Core polarisation: the dielectric term and the screened dipole operator

On the premises. Two valence electrons, at r₁ and r₂, move outside a closed-shell core whose nucleus is fixed at the origin. The line of interest is ns² ¹S₀ → nsnp ¹P₁, the resonance line of an atom such as Zn or Cd. Atomic units are used, and the electron charge is −1. Under a power or in an inequality, r means the length of the vector r. The monopole field of the core belongs to the valence potential. Of the remaining valence–core interaction we keep the dipole term, and a uniform external field E probes the atom.

The model core is one isotropic oscillator with coordinate ξ, unit mass and excitation energy Ω:

H_c = (p_ξ² + Ω²ξ²)/2,  μ = (√α)Ωξ.

Here μ is its electric dipole moment, so its potential energy is μ²/(2α). The constant α will turn out to be the static dipole polarisability α_d.

On the sign of the field. A core electron at s repels a valence electron at r with the energy 1/|r − s|. For s < r the dipole term of this energy is s·r/r³. Since μ is minus the sum of the core-electron positions, the coupling is −μ·r/r³. Both valence electrons and the external field therefore act on the core through −μ·F, with

F = E + r₁/r₁³ + r₂/r₂³.  (1)

The valence electrons also have their own energy E·(r₁ + r₂) in the external field.

On the factor ½. Hold the valence electrons fixed and complete the square:

μ²/(2α) − μ·F = (μ − αF)²/(2α) − αF²/2.

The oscillator keeps its frequency and is displaced to the mean dipole αF, which identifies α as the polarisability. At any field strength each of its levels moves by

V = −(α/2)F².  (2)

The interaction contributes −αF², and deforming the core costs +αF²/2. Adiabatic elimination means keeping the core in its displaced ground state and using V as a potential for the valence electrons.

On reading off the operators. Insert (1) in (2) and add the direct coupling to E:

V + E·(r₁ + r₂) = −(α/2)(1/r₁⁴ + 1/r₂⁴) + Σ₂ + E·(d₁ + d₂) − αE²/2,  (3)

Σ₂ = −α (r₁·r₂)/(r₁³r₂³),  (4)

d = r(1 − α/r³).  (5)

The first term of (3) is the one-body polarisation potential. The dielectric term Σ₂ is the cross term between the two electrons, and the correction in d is the cross term between an electron and E. Each cross term occurs twice in the square, so neither carries the ½. The electron's dipole −r and the dipole +αr/r³ that it induces add up to −d. The last term of (3) contains no valence coordinate and drives no valence transition.

On why the two screenings are one. For r₁ < r₂ the dipole term of the direct repulsion 1/|r₁ − r₂| is r₁·r₂/r₂³. Adding (4) gives

r₁·r₂/r₂³ + Σ₂ = d₁·r₂/r₂³.

The inner electron thus couples to the field of the outer one through the same operator d with which it couples to E.

For two electrons at the same radius a, separated by the angle γ, and with E = 0, equation (2) gives V = −(α/a⁴)(1 + cos γ). On opposite sides of the core their fields cancel, and a repulsive Σ₂ removes the whole one-body attraction.

On cores that are not oscillators. Let the core have a nondegenerate ground state with J = 0 and excited states n at energies Ωₙ above it. The first-order shift in F vanishes by parity. By rotational invariance the second-order shift has the form (2), with

α = 2 Σₙ |⟨n|μ_z|0⟩|²/Ωₙ.

The kinetic-energy operator does not enter this step, so it holds for a no-pair Dirac–Coulomb core as it does for a Schrödinger core. To this order, relativity enters through α and the valence orbitals and leaves the forms (4) and (5) unchanged.

For a core with one S level and one P level, the field mixes the ground state with the P component along F. The dipole matrix element is √(αΩ/2), and the lower eigenvalue is

Ω/2 − √(Ω²/4 + αΩF²/2) = −αF²/2 + (αF²/2)²/Ω + …

This core also gives (2) when Ω → ∞ at fixed α.

On what (4) and (5) do to an sp configuration. Take real, normalised radial functions P_s and P_p that vanish inside the core, and define

R = ∫P_s r P_p dr,  M = ∫P_s r⁻² P_p dr.

Angular integration gives ⟨s|z|p_z⟩ = R/√3 and ⟨s|z/r³|p_z⟩ = M/√3. Without spin–orbit coupling the spatial functions are (s p_z ± p_z s)/√2, with the upper sign for the singlet. The direct part of ⟨Σ₂⟩ vanishes because r/r³ has odd parity. The exchange part gives

⟨Σ₂⟩ = −αM²/3 for ¹P,  +αM²/3 for ³P.

For R ≠ 0 put κ = M/R. Within the four orbitals s, p_x, p_y and p_z, the operator r/r³ then equals κr, and d equals (1 − ακ)r. For orbitals concentrated at one radius a, κ = 1/a³.

On letting the electrons move. Equation (2) was derived for fixed electrons. To test it for moving ones we adopt three model premises. The replacement r/r³ → κr, with κ > 0, holds on all valence states. Each electron is nonrelativistic and harmonically bound, with frequency ω_v. The direct repulsion is represented by the dipole form λr₁·r₂, with λ > 0.

The three Cartesian directions now separate. Each contains three modes, one for each electron and one for the core. Along z,

H = (p₁² + p₂²)/2 + ω_v²(z₁² + z₂²)/2 + λz₁z₂ + H_c − κμ(z₁ + z₂) + ED,  (6)

where D = z₁ + z₂ − μ is minus the total dipole moment. Set E = 0 to find the levels, and introduce

Q = (z₁ + z₂)/√2,  q = (z₁ − z₂)/√2.

The mode q produces no field at the core and is absent from D. Its frequency is given by ω_T² = ω_v² − λ. One quantum in q makes the spatial function odd under exchange, so this state is the model's ³P level, and it has no dipole strength.

The mode Q has the uncoupled frequency ω₀, with ω₀² = ω_v² + λ. It couples to the core through −gQξ, where g = κΩ√(2α). The 2 × 2 force matrix has diagonal elements ω₀² and Ω² and off-diagonal element −g, so

ω±² = (Ω² + ω₀²)/2 ± √[(Ω² − ω₀²)²/4 + g²].  (7)

Stability requires ω_v² > λ and ω₀² > 2ακ². We also take Ω > ω₀, so that the lower mode is mainly valence motion. One quantum in it is the ¹P level, and ω₋ is the resonance frequency.

On what the elimination discards. The core row of the eigenvalue problem gives ξ = gQ/(Ω² − ω²). Substituting this in the valence row yields

ω₋² = ω₀² − 2κ²α(ω₋),  α(ω) = αΩ²/(Ω² − ω²).  (8)

The core therefore responds with its dynamic polarisability at the frequency of the line. The adiabatic treatment replaces α(ω₋) by α(0) = α.

On the line strength. Define the oscillator strength as f = 2ω|⟨1|D|0⟩|², which by isotropy is that of the whole ¹S → ¹P line. A normal coordinate y of unit mass has |⟨1|y|0⟩|² = 1/(2ω). Hence f is the square of the coefficient of y in D = √2 Q − (√α)Ωξ.

The lower mode points along (Q, ξ) = (cos θ, sin θ), with tan θ = g/(Ω² − ω₋²). Its coefficient in D is √2 cos θ [1 − κα(ω₋)], and so

f₋ = 2Z[1 − κα(ω₋)]²,  Z = cos²θ = 1/[1 + 2κ²α(ω₋)²/(αΩ²)].  (9)

The bracket 1 − κα(ω₋) is the screening factor of (5), taken at the line frequency. The factor Z is the valence weight of the mode.

On the comparison with the general statement. Now apply (3) to the model without solving for the core. The one-body term changes ω_v² to ω_v² − ακ². The dielectric term is −ακ²z₁z₂ and changes λ to λ − ακ². The transition operator becomes (1 − ακ)(z₁ + z₂). The two shifts cancel in ω_T², in agreement with the full solution, and they add for the singlet:

ω_ad² = ω₀² − 2ακ²,  f_ad = 2(1 − ακ)².  (10)

As Ω → ∞ at fixed α, α(ω₋) → α and Z → 1, so (8) and (9) become (10). The operators (4) and (5), together with the one-body term, are thus the exact limit of the model. Omitting Σ₂ would lose half of the singlet's shift in ω² and give the triplet a shift that (6) does not contain.

For ακ < 1, expanding (8) and (9) in 1/Ω² gives the leading errors:

1 − ω₋²/ω_ad² = 2ακ²/Ω² + O(Ω⁻⁴),  (11)

1 − f₋/f_ad = [2ακ² + 2ακω_ad²/(1 − ακ)]/Ω² + O(Ω⁻⁴).  (12)

Both 2ακ² and ω_ad² are smaller than ω₀². At fixed ακ, the ratio ω₀²/Ω² therefore controls both errors.

On the missing strength. Two electrons with the bare operator z₁ + z₂ have f = 2, whereas (10) gives less when 0 < ακ < 1. The upper mode, along (−sin θ, cos θ), has f₊ = [√2 sin θ + (√α)Ω cos θ]². A rotation preserves the length of the coefficient vector of D, so

f₋ + f₊ = 2 + αΩ².  (13)

The uncoupled core has the strength αΩ². What the resonance line loses is therefore gained by the core line.

On the static polarisability. A static field shifts the levels of the quadratic Hamiltonian (6) by the minimum of its potential energy. Minimising first over μ is the step that led to (2), and it does not involve Ω. The polarisability of the whole model atom is consequently

f₋/ω₋² + f₊/ω₊² = α + f_ad/ω_ad²  (14)

at every Ω. The separate term α comes from −αE²/2 in (3).

On the numbers. Take the assumed parameters α = 5, Ω = 0.8, ω_v = 0.2, λ = 0.015 and κ = 1/a³ with a = 3, all in atomic units. They define a model atom, and the results are its own, not those of Zn or Cd. They give ακ = 0.185, α(ω₋) = 5.34 and Z = 0.976. The radiative lifetime of the ¹P level follows from the electric-dipole emission rate as τ = 3c³/(2ω²f), where c is the speed of light in atomic units.

Treatment | ³P (eV) | ¹P (eV) | f | τ (ns)
Rigid core | 4.30 | 6.38 | 2 | 0.849
One-body term added | 3.67 | 5.97 | 2 | 0.970
Σ₂ added as well | 4.30 | 5.53 | 2 | 1.13
d used as well, eq. (10) | 4.30 | 5.53 | 1.33 | 1.70
Full solution, eqs. (7), (9) | 4.30 | 5.47 | 1.26 | 1.84

The dielectric term narrows the singlet–triplet gap from 2.31 eV to 1.23 eV. The adiabatic operators recover 93% of the full shift of the line and 90% of its loss of oscillator strength. The core line rises in strength from 3.20 to 3.94, as (13) requires, and both sides of (14) equal 37.2 atomic units.

Raising Ω at fixed α tests the approach to the limit. The deviations below are in percent, with the leading terms of (11) and (12) in parentheses.

Ω | 1 − ω₋²/ω_ad² | 1 − f₋/f_ad
0.8 | 2.24 (2.14) | 5.35 (5.08)
1.6 | 0.542 (0.536) | 1.29 (1.27)
3.2 | 0.134 (0.134) | 0.318 (0.317)

Each doubling of the core excitation energy divides both deviations by about four.

The deviations 1 − ω₋²/ω_ad² and 1 − f₋/f_ad are plotted against Ω on logarithmic axes, with α = 5, ω_v = 0.2, λ = 0.015 and a = 3 held fixed. At large Ω both follow the straight lines of slope −2 given by the leading terms of (11) and (12), and they rise above these lines as Ω comes down towards ω₀ = 0.235. Over the whole range the adiabatic operators give the oscillator strength less accurately than the squared frequency.

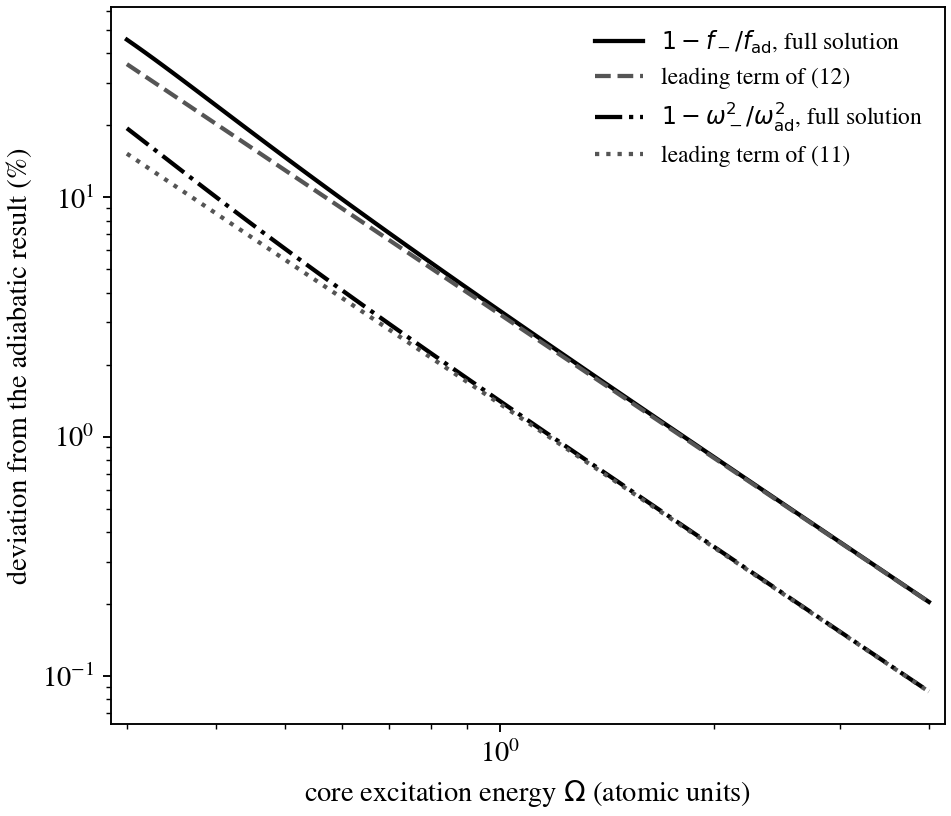

